\section*{Functional derivatives of density functionals, with an exponential surface tail as example}

A density functional turns a whole function $n(\mathbf r)$ into one number. Its functional derivative tells how that number responds when a little density is added at one point. This tutorial derives the derivative twice, first by a continuous variation and then on a grid, and evaluates it for a model electron tail outside an aluminium surface.

\subsection*{Definition, conventions and result}

Atomic units are used in all formulas: $\hbar=m_e=e=4\pi\varepsilon_0=1$. Let $\Omega$ be a bounded open region and $n>0$ a density that is twice continuously differentiable in $\Omega$ and continuous up to its boundary. A test function $\eta$ is smooth and vanishes outside a closed set $S$ inside $\Omega$. The functional derivative $v=\delta F/\delta n$ is the continuous function that satisfies
\begin{equation}
\left.\frac{d}{d\varepsilon}F[n+\varepsilon\eta]\right|_{\varepsilon=0}=\int_\Omega v(\mathbf r)\,\eta(\mathbf r)\,d^3r
\quad\text{for every test function }\eta .
\label{def}
\end{equation}
There is at most one such function. If $v$ and $w$ both qualified and $v-w$ were positive at a point, it would be positive in a small ball; a nonnegative $\eta\neq0$ living in that ball would make $\int(v-w)\eta\,d^3r$ positive, although (\ref{def}) makes it zero. A negative difference is excluded in the same way.

Write $\mathbf g=\nabla n$ and let $f(n,\mathbf g)$ be twice continuously differentiable for $n>0$. The claim is
\begin{equation}
F=\int_\Omega f(n,\nabla n)\,d^3r
\quad\Rightarrow\quad
\frac{\delta F}{\delta n}=\frac{\partial f}{\partial n}-\nabla\cdot\frac{\partial f}{\partial\mathbf g}.
\label{main}
\end{equation}
The three functionals treated are the Thomas--Fermi, von Weizs\"acker and Hartree energies:
\begin{equation}
T_{\rm TF}=C_F\!\int_\Omega n^{5/3}d^3r,\qquad
T_{\rm W}=\frac18\int_\Omega\frac{|\nabla n|^2}{n}d^3r,\qquad
E_{\rm H}=\frac12\int_\Omega\!\int_\Omega\frac{n(\mathbf r)n(\mathbf r')}{|\mathbf r-\mathbf r'|}d^3r\,d^3r',
\end{equation}
with $C_F=\frac{3}{10}(3\pi^2)^{2/3}$. Their derivatives are
\begin{equation}
v_{\rm TF}=\frac53C_Fn^{2/3},\qquad
v_{\rm W}=-\frac12\frac{\nabla^2\sqrt n}{\sqrt n},\qquad
v_{\rm H}(\mathbf r)=\int_\Omega\frac{n(\mathbf r')}{|\mathbf r-\mathbf r'|}d^3r'.
\label{three}
\end{equation}
If the electron number $N=\int_\Omega n\,d^3r$ is held fixed, each derivative is defined up to an additive constant.

\subsection*{Derivation 1: continuous variation}

\textbf{Local and gradient terms.} On $S$ the density has a positive minimum, so $n+\varepsilon\eta$ stays positive for small $|\varepsilon|$. The integrand is then continuously differentiable in $\varepsilon$, and the derivative may be taken under the integral:
\begin{equation}
\left.\frac{dF}{d\varepsilon}\right|_{0}=\int_\Omega\left(\frac{\partial f}{\partial n}\,\eta+\frac{\partial f}{\partial\mathbf g}\cdot\nabla\eta\right)d^3r .
\end{equation}
The product rule gives
\begin{equation}
\frac{\partial f}{\partial\mathbf g}\cdot\nabla\eta=\nabla\cdot\left(\eta\frac{\partial f}{\partial\mathbf g}\right)-\eta\,\nabla\cdot\frac{\partial f}{\partial\mathbf g}.
\end{equation}
The first term on the right integrates to zero by the divergence theorem, because $\eta$ vanishes near the boundary. What multiplies $\eta$ in the remainder is (\ref{main}).

For Thomas--Fermi, $f=C_Fn^{5/3}$ has no gradient dependence, and $\partial f/\partial n$ is $v_{\rm TF}$. For von Weizs\"acker,
\begin{equation}
\frac{\partial f}{\partial n}=-\frac{|\nabla n|^2}{8n^2},\qquad
\frac{\partial f}{\partial\mathbf g}=\frac{\nabla n}{4n},\qquad
v_{\rm W}=\frac{|\nabla n|^2}{8n^2}-\frac{\nabla^2n}{4n}.
\end{equation}
Set $\varphi=\sqrt n$. Then $|\nabla n|^2=4\varphi^2|\nabla\varphi|^2$ and $\nabla^2n=2\varphi\nabla^2\varphi+2|\nabla\varphi|^2$, so
\begin{equation}
v_{\rm W}=\frac{|\nabla\varphi|^2}{2\varphi^2}-\frac{\nabla^2\varphi}{2\varphi}-\frac{|\nabla\varphi|^2}{2\varphi^2}=-\frac{\nabla^2\varphi}{2\varphi}.
\end{equation}

\textbf{Nonlocal term.} The Hartree energy is quadratic in the density. Its kernel is symmetric under exchange of $\mathbf r$ and $\mathbf r'$, so the two cross terms are equal and cancel the factor $\frac12$:
\begin{equation}
E_{\rm H}[n+\varepsilon\eta]=E_{\rm H}[n]+\varepsilon\int_\Omega\eta(\mathbf r)\left(\int_\Omega\frac{n(\mathbf r')}{|\mathbf r-\mathbf r'|}d^3r'\right)d^3r+\varepsilon^2E_{\rm H}[\eta].
\end{equation}
The coefficient of $\varepsilon$ identifies $v_{\rm H}$. All integrals converge, since the densities and the region are bounded and $1/|\mathbf r-\mathbf r'|$ is integrable in three dimensions.

\textbf{Fixed electron number.} Now $\int_\Omega\eta\,d^3r=0$ is required, and replacing $v$ by $v+c$ leaves $\int v\eta\,d^3r$ unchanged. Conversely, suppose that $D=v-w$ satisfies $\int D\eta\,d^3r=0$ for all such $\eta$. Choose a test function $\chi$ with $\int\chi\,d^3r=1$. For an arbitrary test function $\xi$, the combination $\eta=\xi-\chi\int\xi\,d^3r$ has zero integral, and
\begin{equation}
0=\int_\Omega D\,\eta\,d^3r=\int_\Omega\left(D-\int_\Omega D\chi\,d^3r'\right)\xi\,d^3r .
\end{equation}
The uniqueness argument makes the bracket vanish, so $D$ is a constant.

\subsection*{Derivation 2: ordinary derivatives on a grid}

\textbf{Local and gradient terms.} Divide space into cubic cells of edge $h$ with density values $n_i$. Let $i\pm\alpha$ denote the neighbours of cell $i$ along axis $\alpha$, and set $g_{\alpha,i}=(n_{i+\alpha}-n_i)/h$. The functional becomes an ordinary function of many variables, $F_h=\sum_ih^3f(n_i,\mathbf g_i)$. The value $n_i$ enters the term of cell $i$ and, through the difference quotients, the terms of the cells $i-\alpha$. For an interior cell,
\begin{equation}
v_i\equiv\frac1{h^3}\frac{\partial F_h}{\partial n_i}
=\left(\frac{\partial f}{\partial n}\right)_i-\sum_\alpha\frac1h\left[\left(\frac{\partial f}{\partial g_\alpha}\right)_i-\left(\frac{\partial f}{\partial g_\alpha}\right)_{i-\alpha}\right].
\label{grid}
\end{equation}
The minus sign of the divergence comes from the sign with which $n_i$ enters $g_{\alpha,i}$. As $h\to0$ the bracket divided by $h$ tends to $\partial_\alpha(\partial f/\partial g_\alpha)$, uniformly on $S$, because $f$ and $n$ have continuous second derivatives. Hence $v_i$ tends to the right-hand side of (\ref{main}), called $v[n]$ here.

This limit also satisfies (\ref{def}). The chain rule on the grid gives
\begin{equation}
F_h[n+\varepsilon\eta]-F_h[n]=\int_0^\varepsilon\sum_ih^3\,v_i[n+s\eta]\,\eta_i\,ds .
\end{equation}
Both sides are Riemann sums over cells in or next to $S$, and the convergence is uniform in $s$ for small $|\varepsilon|$. In the limit,
\begin{equation}
F[n+\varepsilon\eta]-F[n]=\int_0^\varepsilon\int_\Omega v[n+s\eta]\,\eta\,d^3r\,ds ,
\end{equation}
and differentiation at $\varepsilon=0$ yields (\ref{def}).

For Thomas--Fermi, (\ref{grid}) reduces to $v_i=\frac53C_Fn_i^{2/3}$. For von Weizs\"acker, use $\varphi=\sqrt n$ from the start. Since $|\nabla n|^2/(8n)=\frac12|\nabla\varphi|^2$, the grid energy can be taken as $\sum_ih^3\sum_\alpha(\varphi_{i+\alpha}-\varphi_i)^2/(2h^2)$. With $\partial\varphi_i/\partial n_i=1/(2\varphi_i)$,
\begin{equation}
v_i=\frac1{2\varphi_i}\sum_\alpha\frac{2\varphi_i-\varphi_{i+\alpha}-\varphi_{i-\alpha}}{h^2}\;\longrightarrow\;-\frac{\nabla^2\varphi}{2\varphi}.
\label{gridW}
\end{equation}

\textbf{Nonlocal term.} Let the density be constant in each cell and define $K_{ij}$ as the integral of $1/|\mathbf r-\mathbf r'|$ over $\mathbf r$ in cell $i$ and $\mathbf r'$ in cell $j$. These numbers are finite, also for $i=j$, and symmetric. From $E_h=\frac12\sum_{ij}K_{ij}n_in_j$ follows
\begin{equation}
\frac1{h^3}\frac{\partial E_h}{\partial n_i}=\frac1{h^3}\sum_jK_{ij}n_j ,
\end{equation}
which is the Coulomb potential of the stepped density, averaged over cell $i$. For a box or a cylinder, the volume of the cells cut by the boundary tends to zero with $h$, and the stepped density converges uniformly elsewhere. The average therefore tends to $v_{\rm H}(\mathbf r)$, and the chain-rule argument above applies again.

\textbf{Fixed electron number.} Moving a small number $q$ of electrons from cell $j$ to cell $i$ changes $F_h$ by $q(v_i-v_j)$ to first order. Every change that conserves $N$ is a sum of such transfers. Fixed $N$ thus determines the differences $v_i-v_j$ and leaves a common constant free.

\subsection*{Worked example: a model tail at an Al(100) surface}

Let $z>0$ point into the vacuum. The model assumes a laterally uniform tail,
\begin{equation}
n(z)=n_0e^{-az},\qquad a=2\kappa,\qquad \tfrac12\kappa^2=W ,
\end{equation}
with an assumed density $n_0=$ 10 nm$^{-3}$ at $z=0$. The link between decay rate and work function $W$ is also an assumption of the model. The compiled work function of the (100) face, $W=$ 4.31 eV (Tran 2019), gives $\kappa=$ 10.6 nm$^{-1}$ and a decay length $1/a=$ 0.0470 nm.

\textbf{Kinetic terms.} Since $\sqrt n\propto e^{-\kappa z}$,
\begin{equation}
v_{\rm W}=-\tfrac12\kappa^2=-W,\qquad v_{\rm TF}(z)=\tfrac53C_Fn_0^{2/3}e^{-2az/3}.
\end{equation}
The von Weizs\"acker derivative is constant throughout the tail, while the Thomas--Fermi derivative decays to zero.

\textbf{Hartree term of the tail electrons.} Take the tail inside a cylinder of radius $R$ and let its length grow to infinity. Integration over each disc gives, on the axis,
\begin{equation}
v_{\rm H}(z)=2\pi\int_0^\infty n(z')\left[\sqrt{R^2+(z-z')^2}-|z-z'|\right]dz' .
\end{equation}
This grows without bound as $R\to\infty$. The difference $v_{\rm H}(z)-v_{\rm H}(0)$, which is what fixed $N$ determines, has a limit: the two square roots differ by at most $z$, and their difference tends to zero for each $z'$. Hence
\begin{equation}
v_{\rm H}(z)-v_{\rm H}(0)\to-2\pi\int_0^\infty n(z')\left(|z-z'|-z'\right)dz'
=\frac{2\pi n_0}{a^2}\left[2\left(1-e^{-az}\right)-az\right].
\label{hartree}
\end{equation}
Two derivatives of the right-hand side give $-4\pi n(z)$, as Poisson's equation for the electron's potential energy demands. The maximum lies at $az=\ln2$, here $z=$ 0.0326 nm, where half of the tail charge is on either side.

The values below are in eV; those at $z=0$ are limits from inside the tail.

\begin{center}
\begin{tabular}{lccc}
$z$ (nm) & $v_{\rm TF}$ & $v_{\rm W}$ & $v_{\rm H}(z)-v_{\rm H}(0)$\\
\hline
0 & 1.69 & −4.31 & 0\\
0.05 & 0.833 & −4.31 & 0.0492\\
0.1 & 0.410 & −4.31 & −0.0731
\end{tabular}
\end{center}

To first order, moving density from $z=0$ to $z=$ 0.1 nm changes $T_{\rm TF}$ by −1.28 eV per electron and leaves $T_{\rm W}$ unchanged.

The Thomas--Fermi and von Weizs\"acker derivatives are compared with the Hartree difference $v_{\rm H}(z)-v_{\rm H}(0)$ as functions of $z$ in the model tail, with $W=$ 4.31 eV and $n_0=$ 10 nm$^{-3}$ held fixed. While $v_{\rm TF}$ decays towards zero and $v_{\rm W}$ stays constant, the Hartree difference turns negative and approaches a linear fall into the vacuum.

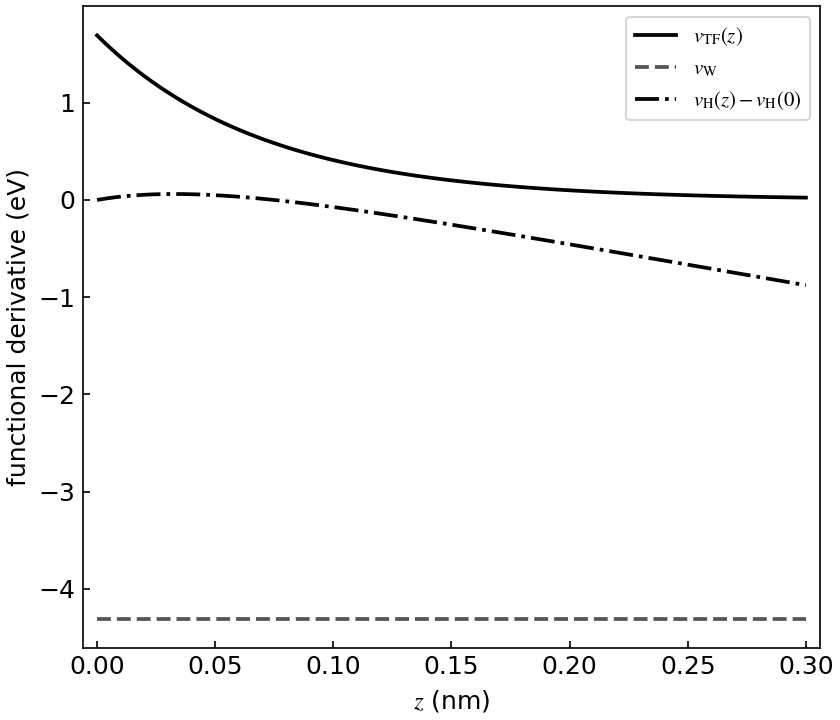

The free constant appears in the stationarity condition. For $T_{\rm W}+\int u\,n\,d^3r$ with a given potential $u$, fixed $N$ requires $v_{\rm W}+u=\mu$ with a constant $\mu$. Where $u=0$, the model tail meets this condition with $\mu=-W$. If $T_{\rm TF}$ is added, the same tail is stationary when $u=\mu+W-v_{\rm TF}(z)$.

\subsection*{What each route assumes}

Both routes assume a positive density with continuous second derivatives, a function $f$ with continuous second derivatives, and, for the Hartree term, a bounded density in a bounded region. The planar result (\ref{hartree}) follows afterwards as a limit of differences.

\textbf{Derivation 1} assumes that differentiation and integration may be exchanged, which the smoothness on $S$ secures, and that $\eta$ vanishes near the boundary. If $\eta$ is nonzero there and the fields are smooth up to the boundary, the divergence theorem leaves the extra term $\oint\eta\,(\partial f/\partial\mathbf g)\cdot d\mathbf S$, which must be set to zero by a boundary condition or kept.

\textbf{Derivation 2} assumes that the grid sums and difference quotients converge, uniformly on $S$ and for small changes of the density. It uses partial derivatives and the chain rule in place of integration by parts. Formula (\ref{grid}) holds for interior cells; a cell at the edge lacks a neighbour, and its derivative has to be formed from the terms that are present.